\section*{Fixed-energy uniqueness in three dimensions}

\subsection*{Setting and statement}

An electron of mass $m_e$ and energy $E=\hbar^2k^2/2m_e$, with $k>0$, is scattered by a local potential $V(x)$, $x\in\mathbb R^3$. With $U=2m_eV/\hbar^2$ the Schr\"odinger equation reads
\begin{equation}\label{eq:schr}
L_U\psi=0,\qquad L_U=-\Delta-k^2+U .
\end{equation}
We take $U$ real, bounded by $|U|\le M$, and zero outside the ball $D=\{|x|<a\}$. No symmetry is assumed. We also fix a larger ball $B=\{|x|<R\}$ with $R>a$.

The dot product of complex vectors involves no conjugation, and $|\zeta|^2=\zeta\cdot\bar\zeta$. The inner product is $\langle u,v\rangle=\int\bar u v\,d^3x$, with norm $\|u\|$, taken over $B$ in route A and over $D$ in route B. The Fourier transform is $\hat U(q)=\int e^{-iq\cdot x}U(x)\,d^3x$.

The outgoing Green function $G(x)=e^{ik|x|}/4\pi|x|$ obeys $(-\Delta-k^2)G=\delta$, and the same letter denotes the operator with kernel $G(x-y)$. From direct scattering theory we take the theorem that $1+GU$ is invertible on $L^2(D)$ for such $U$ and $k$. The scattering state with incident direction $n$ is then defined by
\begin{equation}\label{eq:ls}
\psi=\phi_n-GU\psi,\qquad \phi_n(x)=e^{ikn\cdot x}.
\end{equation}
Far away in the direction $n'$, the scattered wave is $f(n',n)\,e^{ik|x|}/|x|+O(|x|^{-2})$, with amplitude
\begin{equation}\label{eq:amp}
f(n',n)=-\frac1{4\pi}\int e^{-ikn'\cdot x}\,U(x)\,\psi(x,n)\,d^3x .
\end{equation}

\textbf{Theorem.} Let $U_1$ and $U_2$ satisfy these premises. If $f_1(n',n)=f_2(n',n)$ for all unit vectors $n,n'$ at one $k>0$, then $U_1=U_2$ almost everywhere.

\subsection*{Complex wave vectors}

At fixed energy, real wave vectors have the fixed length $k$ and give momentum transfers $k(n'-n)$ of length at most $2k$. Both proofs use complex vectors $\zeta=\xi+ise$, with $\xi$ real, $e$ a real unit vector and $s>0$. The exponential $e^{i\zeta\cdot x}$ solves the free equation when $\zeta\cdot\zeta=k^2$, that is, when
\begin{equation}\label{eq:shell}
\xi\cdot e=0,\qquad |\xi|^2=k^2+s^2 .
\end{equation}
Then $|\zeta|^2=k^2+2s^2$, which grows without bound at fixed energy as $s\to\infty$.

Given a real $q$, choose orthonormal vectors $e,e'$ perpendicular to it. For $s>|q|/2$ put
\begin{equation}\label{eq:pair}
\zeta_{1,2}=-\frac q2\pm\left(p\,e'+is\,e\right),\qquad p=\sqrt{k^2+s^2-|q|^2/4}.
\end{equation}
These vectors satisfy $\zeta_j\cdot\zeta_j=|q|^2/4+p^2-s^2=k^2$ and $\zeta_1+\zeta_2=-q$, so that
\begin{equation}\label{eq:prod}
e^{i\zeta_1\cdot x}\,e^{i\zeta_2\cdot x}=e^{-iq\cdot x}
\end{equation}
for every $s$.

By a \emph{Faddeev solution} we mean a solution of \eqref{eq:schr}, in $B$ or in $D$, of the form
\begin{equation}\label{eq:fad}
v=e^{i\zeta\cdot x}(1+\rho),\qquad \|\rho\|=O(1/|\zeta|).
\end{equation}
The remainder is thus measured in the $L^2$ norm. Each route constructs such solutions in its own way, under the condition
\begin{equation}\label{eq:gamma}
\gamma\equiv\frac{\pi s}{R}-M>0,\qquad\text{that is,}\qquad s>s_0\equiv\frac{MR}{\pi}.
\end{equation}

\subsection*{Route A: orthogonality and a Carleman estimate}

This route compares the two potentials through their differential equations. Write $W=U_1-U_2$ and $L_j=L_{U_j}$.

\paragraph{A1. Equal amplitudes give an orthogonality relation.}
Rellich's lemma states that an outgoing solution of the free equation in $|x|>a$ with zero far-field amplitude vanishes in that region. We combine it with Green's identity. Suppose that $w$ has square-integrable second derivatives and vanishes for $|x|>a$, and that $v\in L^2(B)$ solves $L_Uv=0$ in $B$. By elliptic regularity $v$ has locally square-integrable second derivatives, and two integrations by parts without boundary terms give
\begin{equation}\label{eq:green}
\int_B v\,L_Uw\,d^3x=\int_B w\,L_Uv\,d^3x=0 .
\end{equation}

Take $w=\psi_1-\psi_2$, the difference of the scattering states with the same incident direction. It is outgoing with amplitude $f_1-f_2=0$, so it vanishes for $|x|>a$. It also obeys $L_2w=L_2\psi_1=-W\psi_1$. Equation \eqref{eq:green} then gives
\begin{equation}\label{eq:half}
\int W\,\psi_1(x,n)\,v_2(x)\,d^3x=0
\end{equation}
for every direction $n$ and every solution $v_2\in L^2(B)$ of $L_2v_2=0$.

\paragraph{A2. Extension to all solutions in the ball.}
To replace $\psi_1$ by an arbitrary solution, put $h=Wv_2$ and define $u$ by
\begin{equation}\label{eq:aux}
u=G(h-U_1u).
\end{equation}
This equation is solvable because $1+GU_1$ is invertible, and its solution is outgoing with $L_1u=h$. The far-field amplitude of $u$ in the direction $-n$ is $(4\pi)^{-1}\int\phi_n(h-U_1u)\,d^3x$. Insert $\phi_n=\psi_1+GU_1\psi_1$ from \eqref{eq:ls}, and move $G$ to the other factor using the symmetry of its kernel. With \eqref{eq:aux} this yields
\begin{equation}\label{eq:recip}
\int\phi_n(h-U_1u)\,d^3x=\int\psi_1(h-U_1u)\,d^3x+\int U_1\psi_1u\,d^3x=\int\psi_1h\,d^3x .
\end{equation}
The last integral is zero for every $n$ by \eqref{eq:half}. Rellich's lemma now makes $u$ vanish for $|x|>a$. Applying \eqref{eq:green} to $u$ gives
\begin{equation}\label{eq:orth}
\int (U_1-U_2)\,v_1v_2\,d^3x=0
\end{equation}
for all $v_1,v_2\in L^2(B)$ with $L_1v_1=0$ and $L_2v_2=0$.

\paragraph{A3. The Carleman estimate.}
Let $z=e\cdot x$ and conjugate the free operator with a real exponential:
\begin{equation}\label{eq:conj}
K_s=e^{sz}(-\Delta-k^2)e^{-sz}=S+2s\,\partial_z,\qquad S=-\Delta-k^2-s^2 .
\end{equation}
On smooth functions $\chi$ with compact support in $B$, the operator $S$ is symmetric and $\partial_z$ is antisymmetric, so the formal adjoint of $K_s$ is $K_{-s}$. Since $S$ and $\partial_z$ commute, the cross term in the squared norm vanishes:
\begin{equation}\label{eq:square}
\|K_{-s}\chi\|^2=\|S\chi\|^2+4s^2\|\partial_z\chi\|^2 .
\end{equation}
Each chord of $B$ parallel to $e$ has length at most $2R$, and $\chi$ vanishes at its ends. The Poincar\'e inequality on these chords gives $\|\partial_z\chi\|\ge(\pi/2R)\|\chi\|$, hence $\|K_{-s}\chi\|\ge(\pi s/R)\|\chi\|$. Adding the potential lowers the norm by at most $M\|\chi\|$, so
\begin{equation}\label{eq:carl}
\|(K_{-s}+U)\chi\|\ge\gamma\,\|\chi\| .
\end{equation}

\paragraph{A4. Faddeev solutions by duality.}
For any $F\in L^2(B)$, consider the linear functional $(K_{-s}+U)\chi\mapsto\langle F,\chi\rangle$. By \eqref{eq:carl} it is well defined and has norm at most $\|F\|/\gamma$. Extend it by continuity to the closure of its domain, and by zero on the orthogonal complement. The Riesz representation theorem supplies $w\in L^2(B)$ with $\langle w,(K_{-s}+U)\chi\rangle=\langle F,\chi\rangle$ for all $\chi$. In the sense of distributions this means
\begin{equation}\label{eq:solve}
(K_s+U)w=F,\qquad \|w\|\le\|F\|/\gamma .
\end{equation}
Choose $F=-Ue^{i\xi\cdot x}$. Conditions \eqref{eq:shell} give $K_se^{i\xi\cdot x}=0$, and therefore $(K_s+U)(e^{i\xi\cdot x}+w)=0$. Undoing the conjugation, we find that $v=e^{-sz}(e^{i\xi\cdot x}+w)$ solves \eqref{eq:schr} in $B$. It has the form \eqref{eq:fad}, with
\begin{equation}\label{eq:rhoA}
\rho=e^{-i\xi\cdot x}w,\qquad \|\rho\|\le\|U\|/\gamma .
\end{equation}

\paragraph{A5. The limit.}
Construct $v_1$ for $U_1$ with $\zeta_1$, and $v_2$ for $U_2$ with $\zeta_2$, replacing $e$ by $-e$ in the second construction. Insert them in \eqref{eq:orth} and use \eqref{eq:prod}:
\begin{equation}
\hat W(q)=-\int We^{-iq\cdot x}(\rho_1+\rho_2+\rho_1\rho_2)\,d^3x .
\end{equation}
The Cauchy--Schwarz inequality, the bound $|W|\le2M$ and \eqref{eq:rhoA} give
\begin{equation}\label{eq:limA}
|\hat W(q)|\le\frac{\|W\|\,(\|U_1\|+\|U_2\|)}{\gamma}+\frac{2M\,\|U_1\|\,\|U_2\|}{\gamma^2}.
\end{equation}
The left side is independent of $s$, and the right side tends to zero as $s\to\infty$. Thus $\hat W(q)=0$ for every $q$, and injectivity of the Fourier transform gives $U_1=U_2$ almost everywhere.

\subsection*{Route B: reconstruction from the transition operator}

This route treats a single potential and expresses $\hat U$ through $f$ by operator algebra on $L^2(D)$. It uses no step of route A.

\paragraph{B1. The amplitude as an operator.}
Define the bounded transition operator
\begin{equation}\label{eq:T}
T=U(1+GU)^{-1}=(1+UG)^{-1}U .
\end{equation}
Equations \eqref{eq:ls} and \eqref{eq:amp} become $f(n',n)=-\langle\phi_{n'},T\phi_n\rangle/4\pi$. Let $\mathcal E$ be the closed linear span of the plane waves $\phi_n$ in $L^2(D)$, and let $\Pi$ be the orthogonal projector onto it. By linearity and continuity, the amplitude determines every matrix element of $T$ within $\mathcal E$. It therefore determines the operator
\begin{equation}\label{eq:tau}
\tau=\Pi\,T\,\Pi .
\end{equation}

Every solution of the free equation in $B$, restricted to $D$, belongs to $\mathcal E$. Indeed, its expansion in regular partial waves $j_l(k|x|)Y_{lm}(x/|x|)$ converges in $L^2(D)$, and each partial wave is a superposition of plane waves:
\begin{equation}\label{eq:pw}
\int e^{ikn\cdot x}\,Y_{lm}(n)\,d\Omega_n=4\pi i^l\,j_l(k|x|)\,Y_{lm}(x/|x|).
\end{equation}
In particular, $e^{i\zeta\cdot x}$ and its complex conjugate belong to $\mathcal E$ whenever $\zeta\cdot\zeta=k^2$.

\paragraph{B2. A Green function for complex $\zeta$.}
Take the third coordinate axis along $e$, and enclose $D$ in the cube $[-R,R]^3$. The functions $(2R)^{-3/2}e^{i\kappa\cdot x}$ form an orthonormal basis on the cube when $\kappa$ runs over the shifted lattice
\begin{equation}\label{eq:lattice}
\kappa=\frac\pi R\left(\nu_1,\ \nu_2,\ \nu_3+\tfrac12\right),\qquad \nu_i\in\mathbb Z .
\end{equation}
Define
\begin{equation}\label{eq:gz}
g_\zeta(x)=\frac1{(2R)^3}\sum_\kappa\frac{e^{i\kappa\cdot x}}{\kappa\cdot\kappa+2\zeta\cdot\kappa},\qquad G_\zeta(x)=e^{i\zeta\cdot x}g_\zeta(x).
\end{equation}
Each denominator has imaginary part $2s\kappa_3$, whose modulus is at least $\pi s/R$ because of the half-integer shift. The denominators grow as $|\kappa|^2$, so the series converges in $L^2$ on bounded sets.

Applied to $e^{i(\zeta+\kappa)\cdot x}$, the operator $-\Delta-k^2$ produces the factor $\kappa\cdot\kappa+2\zeta\cdot\kappa$ and cancels the denominator. By Poisson summation, the remaining series is a sum of delta functions with weights $\pm1$ at the points of $2R\,\mathbb Z^3$, with weight $+1$ at the origin. Hence
\begin{equation}\label{eq:delta}
(-\Delta-k^2)G_\zeta=\delta\qquad\text{for }|x|<2R .
\end{equation}
The operator with kernel $g_\zeta(x-y)$ is diagonal in the basis on the cube, and its eigenvalues are the reciprocal denominators. Restriction to $D$ cannot increase its norm, so
\begin{equation}\label{eq:gnorm}
\|g_\zeta\|_{\mathrm{op}}\le\frac{R}{\pi s}.
\end{equation}

\paragraph{B3. Faddeev solutions by iteration.}
For $s>s_0$, the bound \eqref{eq:gnorm} gives $\|g_\zeta U\|_{\mathrm{op}}\le s_0/s<1$, and the Neumann series inverts $1+g_\zeta U$. The similar operator $1+G_\zeta U=e^{i\zeta\cdot x}(1+g_\zeta U)e^{-i\zeta\cdot x}$ is then invertible too. By \eqref{eq:delta}, the function $v=(1+G_\zeta U)^{-1}e^{i\zeta\cdot x}$ solves \eqref{eq:schr} in $D$. Writing it as $e^{i\zeta\cdot x}(1+\rho)$ gives $\rho=-g_\zeta[U(1+\rho)]$, and so
\begin{equation}\label{eq:rhoB}
\|\rho\|\le\frac{R}{\pi s}\left(\|U\|+M\|\rho\|\right),\qquad\text{hence}\qquad\|\rho\|\le\frac{\|U\|}{\gamma}.
\end{equation}

Define $T_\zeta$ by \eqref{eq:T} with $G_\zeta$ in place of $G$, so that $T_\zeta e^{i\zeta\cdot x}=Uv$. For the pair \eqref{eq:pair}, introduce the complex-momentum matrix element
\begin{equation}\label{eq:t}
t(q,s)=\int_De^{i\zeta_2\cdot x}\,T_{\zeta_1}e^{i\zeta_1\cdot x}\,d^3x=\int_De^{-iq\cdot x}\,U\,(1+\rho)\,d^3x .
\end{equation}
The Cauchy--Schwarz inequality and \eqref{eq:rhoB} give
\begin{equation}\label{eq:err}
|t(q,s)-\hat U(q)|\le\frac{\|U\|^2}{\pi s/R-M}.
\end{equation}

\paragraph{B4. The amplitude determines $t$.}
The difference $H_\zeta=G_\zeta-G$ does not depend on the potential. By \eqref{eq:delta} it solves the free equation in $|x|<2R$, and it is smooth there by elliptic regularity. For fixed $y\in D$, the kernel $H_\zeta(x-y)$ is thus a free solution for $x\in B$, and B1 places it in $\mathcal E$. The same holds for the kernel of the adjoint operator. Consequently
\begin{equation}\label{eq:H}
H_\zeta=\Pi\,H_\zeta\,\Pi .
\end{equation}

Using the second form of \eqref{eq:T} for $T$ and the first for $T_\zeta$, we obtain
\begin{equation}\label{eq:res}
T-T_\zeta=(1+UG)^{-1}\left[U(1+G_\zeta U)-(1+UG)U\right](1+G_\zeta U)^{-1}=TH_\zeta T_\zeta .
\end{equation}
The opposite choice of forms gives $T-T_\zeta=T_\zeta H_\zeta T$. Project both identities on the left and on the right, write $\tau_\zeta=\Pi T_\zeta\Pi$, and use \eqref{eq:H}:
\begin{equation}\label{eq:closed}
\tau-\tau_\zeta=\tau H_\zeta\tau_\zeta=\tau_\zeta H_\zeta\tau .
\end{equation}
Multiplying out with \eqref{eq:closed} shows that $1-\tau_\zeta H_\zeta$ is both a left and a right inverse of $1+\tau H_\zeta$. The first equality in \eqref{eq:closed} therefore has the unique solution $\tau_\zeta=(1+\tau H_\zeta)^{-1}\tau$.

\paragraph{B5. The reconstruction formula.}
Since $e^{i\zeta_1\cdot x}$ and the conjugate of $e^{i\zeta_2\cdot x}$ lie in $\mathcal E$, we may replace $T_{\zeta_1}$ by $\tau_{\zeta_1}$ in \eqref{eq:t}. The estimate \eqref{eq:err} then gives
\begin{equation}\label{eq:rec}
\hat U(q)=\lim_{s\to\infty}\int_De^{i\zeta_2\cdot x}\,(1+\tau H_{\zeta_1})^{-1}\tau\,e^{i\zeta_1\cdot x}\,d^3x .
\end{equation}
The potential enters the right side through $\tau$, which is fixed by the amplitude at one energy. Equal amplitudes therefore give equal Fourier transforms, and $U_1=U_2$ almost everywhere.

\subsection*{A model of electron scattering by N$_2$}

We represent a molecule of fixed orientation by two overlapping, static, local wells whose centres are joined by the vector $d$:
\begin{equation}\label{eq:model}
V(x)=-V_0\left[\Theta(b-|x-d/2|)+\Theta(b-|x+d/2|)\right],
\end{equation}
where $\Theta$ is the unit step. The assumed model parameters are $V_0=10$~eV, $b=0.8$~\AA\ and $|d|=1.1$~\AA. The potential is anisotropic and meets the premises with $a=b+|d|/2=1.35$~\AA\ and $M=2U_0=5.25$~\AA$^{-2}$, where $U_0=2m_eV_0/\hbar^2$. Its amplitude at one energy thus distinguishes it from every other real, bounded potential of finite range.

Adding the transforms of the two displaced balls gives
\begin{equation}\label{eq:modelFT}
\hat U(q)=-8\pi U_0\cos\left(\frac{q\cdot d}{2}\right)\frac{\sin|q|b-|q|b\cos|q|b}{|q|^3}.
\end{equation}
The squared norm is $U_0^2$ times the sum of the two ball volumes and twice their lens-shaped overlap:
\begin{equation}\label{eq:modelnorm}
\|U\|^2=U_0^2\left[\frac{8\pi b^3}{3}+\frac{\pi}{6}(4b+|d|)(2b-|d|)^2\right].
\end{equation}
Its value is 33.4~\AA$^{-1}$. For $E=5$~eV and the choice $R=1.5$~\AA, we have $k=1.15$~\AA$^{-1}$ and $s_0=2.51$~\AA$^{-1}$.

Consider $|q|=\pi/|d|=2.86$~\AA$^{-1}$, which exceeds the largest real momentum transfer $2k=2.29$~\AA$^{-1}$. At this $|q|$ the transform \eqref{eq:modelFT} vanishes along the molecular axis, while perpendicular to the axis it equals $\hat U_\perp=-6.38$~\AA. By \eqref{eq:err}, the error of $t$ in either direction is at most a fraction $\epsilon$ of $|\hat U_\perp|$ when
\begin{equation}\label{eq:sreq}
s\ge\frac R\pi\left(M+\frac{\|U\|^2}{\epsilon\,|\hat U_\perp|}\right).
\end{equation}
For $\epsilon=10$ percent the right side is 27.5~\AA$^{-1}$, which also satisfies $s>|q|/2$. At such $s$, the quantity $t$ built from the fixed-energy amplitude resolves the anisotropy of the model at a wave vector beyond $2k$.

The plot below shows the transform \eqref{eq:modelFT} against $|q|$, along and perpendicular to the molecular axis, for $V_0=10$~eV, $b=0.8$~\AA\ and $|d|=1.1$~\AA. The two curves start from the common value $\hat U(0)=-11.3$~\AA\ and separate, the axial one changing sign at $|q|=\pi/|d|$ while the perpendicular one is still negative. At $E=5$~eV real momentum transfers end at the line $2k$, and the reconstruction \eqref{eq:rec} recovers the curves on both sides of that line by means of complex wave vectors.

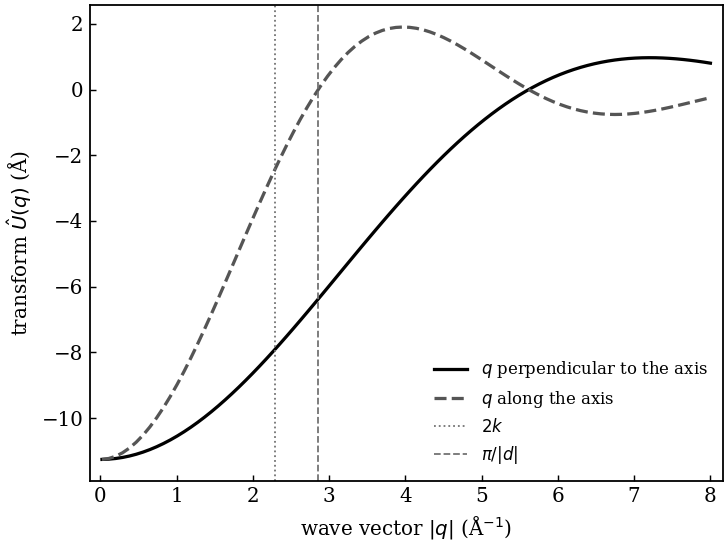

\subsection*{What each route assumes}

\paragraph{Premises common to both.}
\begin{itemize}
\item The potential is real, bounded and of finite range, and $k>0$. These conditions give the invertibility of $1+GU$, and they make $M$ and $R$ in \eqref{eq:gamma} finite. No smallness of $U$ is required, because \eqref{eq:gamma} can be met for any $M$ by raising $s$.
\item The potential is local. The two exponentials are then multiplied at the same point, and \eqref{eq:prod} turns their product into a Fourier kernel.
\item The complex amplitude, including its phase, is given without error for all pairs of directions. For the molecule, these data refer to one fixed orientation.
\item Space has three dimensions, so that \eqref{eq:pair} has room for two directions perpendicular to $q$. In a plane, \eqref{eq:shell} and $\zeta_1+\zeta_2=-q\ne0$ would force $\xi_1=\xi_2=-q/2$. This would fix $s^2=|q|^2/4-k^2$ and prevent the limit $s\to\infty$.
\end{itemize}

\paragraph{Route A.}
It uses Rellich's lemma, Green's identity with elliptic regularity, the symmetry of the kernel $G$, the Poincar\'e inequality and the Riesz theorem. It needs the existence of Faddeev solutions with the bound \eqref{eq:rhoA}, but neither their uniqueness nor a Green function for complex $\zeta$. Its starting point is a pair of potentials with equal amplitudes, and its conclusion is that their difference vanishes.

\paragraph{Route B.}
It uses the partial-wave expansion, Fourier series with Poisson summation, elliptic regularity and the Neumann series. It needs one definite Green function $G_\zeta$, independent of the potential, so that $H_\zeta$ is known and obeys \eqref{eq:H}. Its starting point is a single amplitude together with a radius $a$ that encloses the potential, and its conclusion is the formula \eqref{eq:rec}. If $M$ is also known beforehand, then $\|U\|^2\le4\pi a^3M^2/3$ turns \eqref{eq:err} into an error bound at finite $s$ that needs no further knowledge of $U$.